# Wall or diffusion: what sets the decay of a radical?

A closed cylinder, 15 cm in radius and 20 cm high, holds a dilute radical after its discharge has been switched off. Radicals diffuse through the gas and may be lost when they strike the wall. The wall-loss speed $s$ measures how readily this happens: the net flux into the wall is $s$ times the density beside it. Some radicals also vanish in the gas, at a rate $k$ that is the same everywhere.

The curves solve the diffusion equation for a model radical. They show the decay rate $1/\tau$ with $k$ subtracted, so only transport and the wall remain.

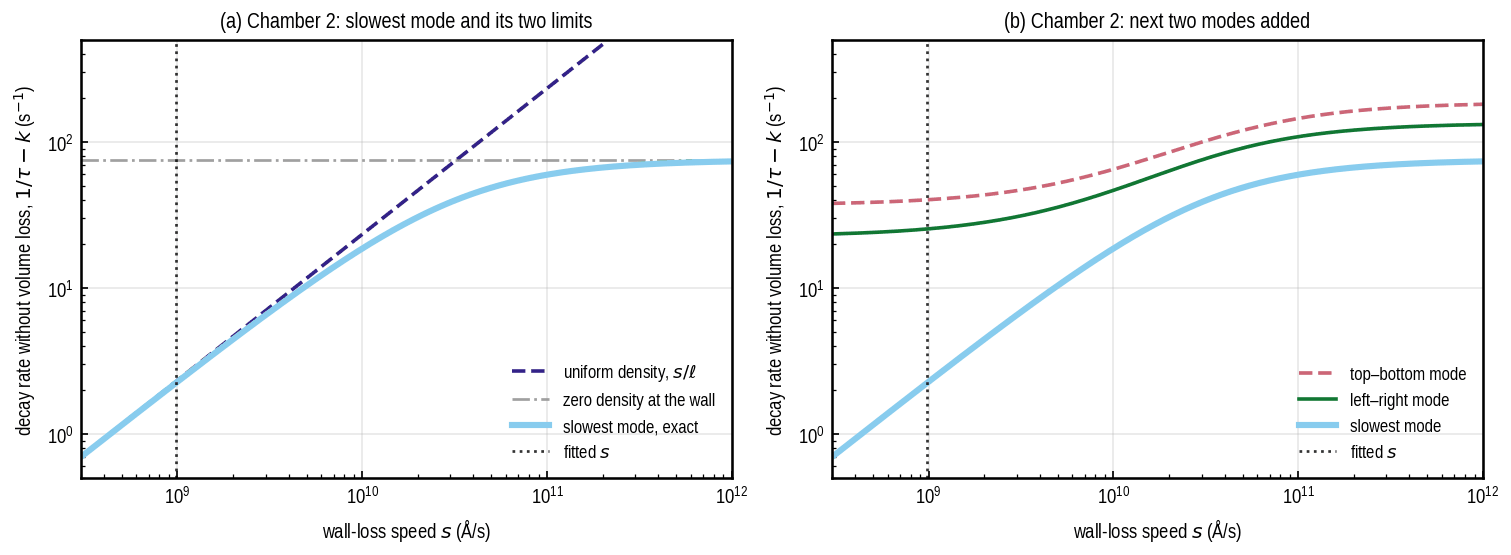

**1. The dark blue dashed line in (a) has slope one.**
A tenfold larger $s$ gives a tenfold larger rate. This is the case of a density that stays uniform, so that the wall always sees the average density. The rate is then $s/\ell$, where $\ell$ is the volume divided by the wall area. The line reads about 23 s⁻¹ at $s=10^{10}$ Å/s, so $\ell\approx10^{10}/23\approx4.3\times10^8$ Å, or 4.3 cm. The dimensions of the cylinder give the same length. In this limit, the line's height tells you about the shape of the chamber and nothing about diffusion.

**2. The grey line is flat.**
Here the wall removes radicals so effectively that the density beside it is zero. Making the wall still more reactive cannot help, because radicals arrive only as fast as diffusion brings them. This rate, about 76 s⁻¹, depends on the diffusion coefficient and the chamber's dimensions, but not on $s$.

**3. Where the two limits cross, the light blue curve lies well below both.**
A radical must first reach the wall and then be lost there. Steps in sequence suggest adding times:

$$\frac{1}{\text{rate}}\approx\frac{\ell}{s}+\frac{1}{76\ \text{s}^{-1}}.$$

At the crossing the two times are equal, so the estimate is half of 76, or 38 s⁻¹. Directly below the crossing, the light blue curve reads about 40 s⁻¹. The simple sum is thus good to several percent. It isn't exact, because the density profile itself changes along the curve, from nearly flat on the left to a hump that vanishes at the wall on the right.

**4. The dotted line lies far to the left of the crossing.**
It marks the $s$ fitted to decay times in this chamber and a smaller one. By the rule of added times, the diffusion time divided by the wall time equals the $s$ at the dotted line divided by the $s$ at the crossing. Read both from the axis and take the ratio: it is only a few percent. The wall reaction is the slow step, which is why the light blue and dashed curves are so hard to separate here.

**5. The slope of the light blue curve tells how well a decay rate can reveal $s$.**
At the dotted line the slope is close to one, so a 2 % error in the plotted rate becomes an error of about 2 % in $s$. Near the right edge the curve is almost flat. When $s$ doubles from $5\times10^{11}$ to $10^{12}$ Å/s, the rate rises only from about 72 to 74 s⁻¹, by less than 3 %. At the edge, a rate measured just 2 % too low would therefore give an $s$ little more than half the true one. A measurement on the plateau is mainly a measurement of diffusion.

**6. In (b), two curves level off on the left while the third keeps falling.**
Each curve belongs to a mode, a density pattern that keeps its shape while its size decays exponentially. The slowest mode contains the radicals themselves, and without wall loss their number cannot fall by diffusion. The other two describe an imbalance: more radicals on one side than on the other, or more at the top than at the bottom. Diffusion can even these out without losing a single radical, so their rates stay finite as $s$ goes to zero.

Their order follows from the chamber's proportions. It is 30 cm across but only 20 cm high, and the imbalance over the longer distance takes longer to disappear.

**7. The gap between green and light blue decides how clean the late signal is.**
An imbalance fades relative to the slowest mode at the *difference* of their rates. The loss in the gas is common to both and cancels.

At the dotted line the difference is about $25-2.3\approx23$ s⁻¹. The left–right imbalance therefore shrinks by a factor $e$, relative to the main signal, in about 0.044 s. Over that time, wall loss leaves $e^{-2.3/23}\approx90\,\%$ of the slowest mode.

At the right edge the curves look much closer together, yet their difference has grown to about $132-74=58$ s⁻¹, since equal heights on a logarithmic axis mean equal ratios. The imbalance now fades sooner, in about 0.017 s, but only $e^{-74/58}\approx28\,\%$ of the slowest mode survives the wait. What counts for a clean single exponential is the ratio of the rates, and that is the gap your eye sees. A slow wall reaction leaves plenty of signal after the density has evened out.